**Prediction: remove the electrodes from the calculation, change nothing else, and panels (c) and (d) will become the same picture.**

The model is a classical one: a square grid of conducting disks with equal sheet resistance, whose mobilities scatter about a mean $\langle\mu\rangle$ with standard deviation $\Delta\mu$. As drawn, the grid sits between two metal electrodes. The pink points come from solving the circuit equations directly; the white curve is an approximation that adds two terms in quadrature, $\sqrt{(\text{blue})^2+(\text{orange})^2}$.

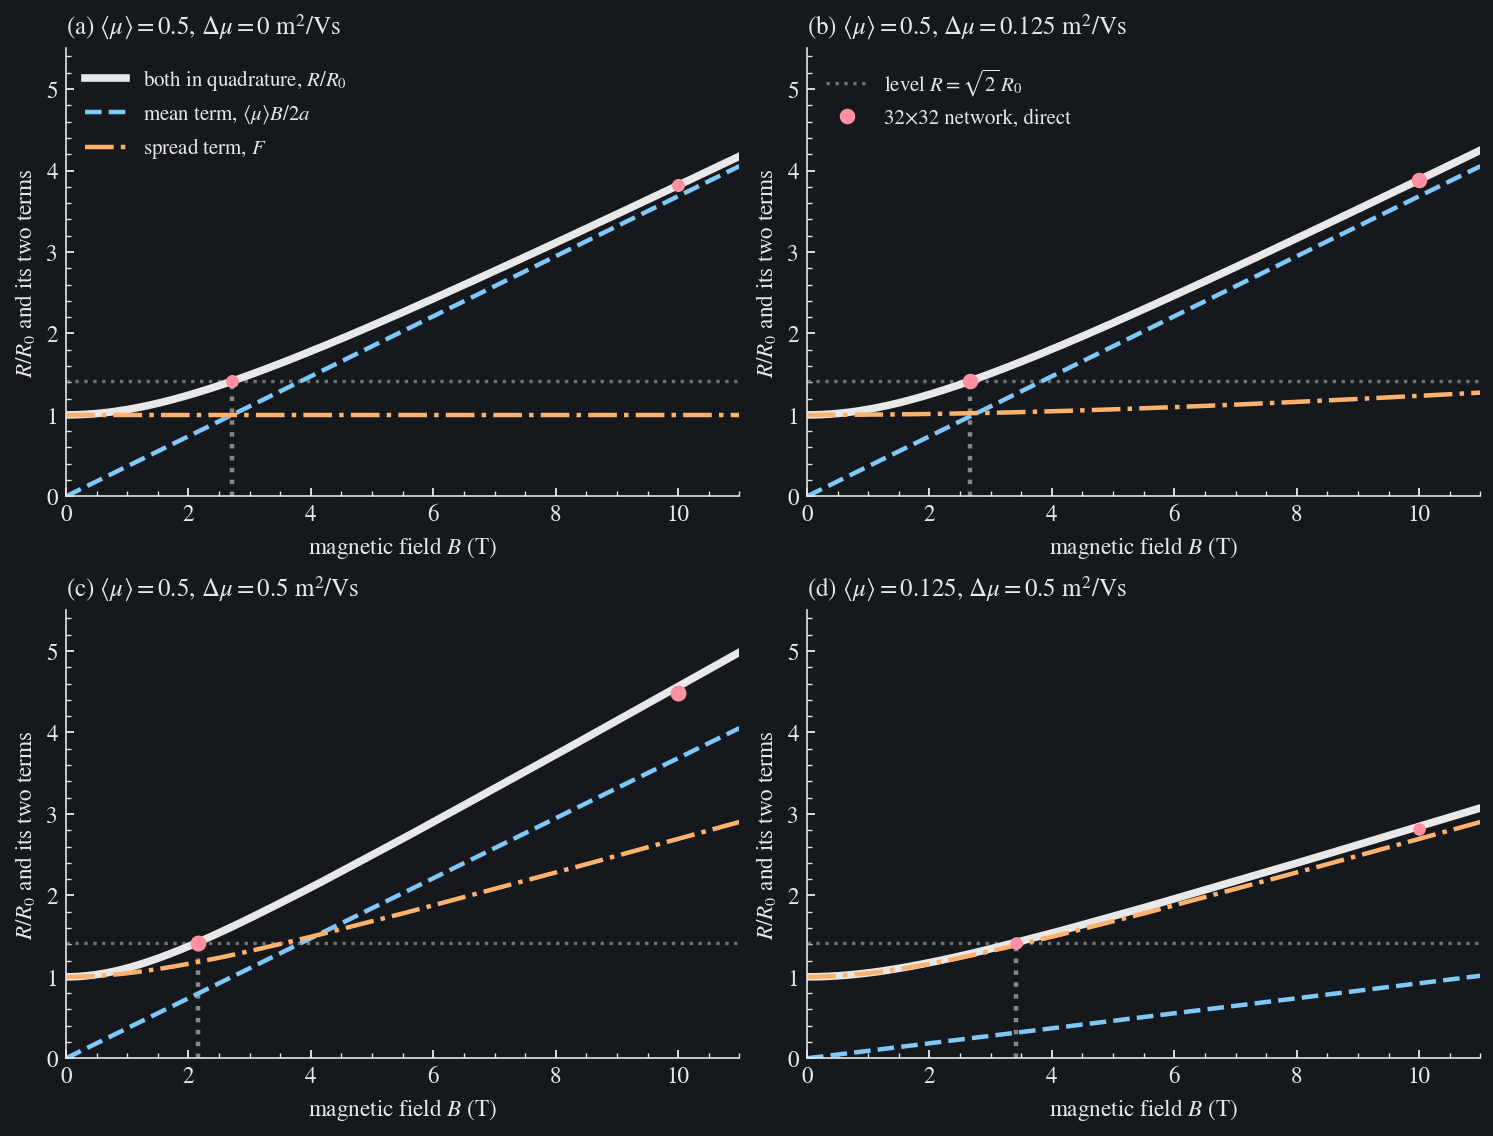

Compare (c) with (d). The orange curves are identical, because the spread is the same. Only the blue lines differ, and they make the whole difference between the white curves.

The setting to change is the boundary condition. Join the right edge of the grid to the left and the top to the bottom, then drive a mean current along $x$. This periodic grid represents the interior of a large sample.

The blue term should then vanish. It arises where disks with a Hall voltage meet metal that has none, and the periodic grid has no such contact. A Hall voltage common to all disks cannot reroute the current; only differences between disks can. Those differences produce the orange term, which stays. So each white curve should drop onto its orange one:

- **Panel (a):** a flat line at 1. Identical disks give no magnetoresistance at any field.
- **Panels (c) and (d):** one shared curve. To find its new crossover field, follow the orange curve in (c) up to the dotted level $R=\sqrt2\,R_0$. The marker in (c) moves right by more than a tesla; the one in (d) hardly moves.
- **Panel (b):** no crossover marker left on the axes. The orange term depends only on the product $\Delta\mu\,B$, so a quarter of the spread needs four times the field. Four times your reading from (c) is about 14 T, beyond the right edge.

The pink points should follow, with some scatter about the orange curves, since a $32\times32$ grid is a finite sample of the disorder.

The prediction also makes a sharp test of the program. Take one random pattern of mobilities with the spread of (c), and subtract 0.375 m²/Vs from every disk to get the mean of (d). With periodic edges, the two resistances must agree to rounding error, scatter included. If they don't, look for a mistake in the code, or for disks whose sheet resistances are not equal: the Hall voltage scales with sheet resistance too, so unequal disks would let the mean mobility back in.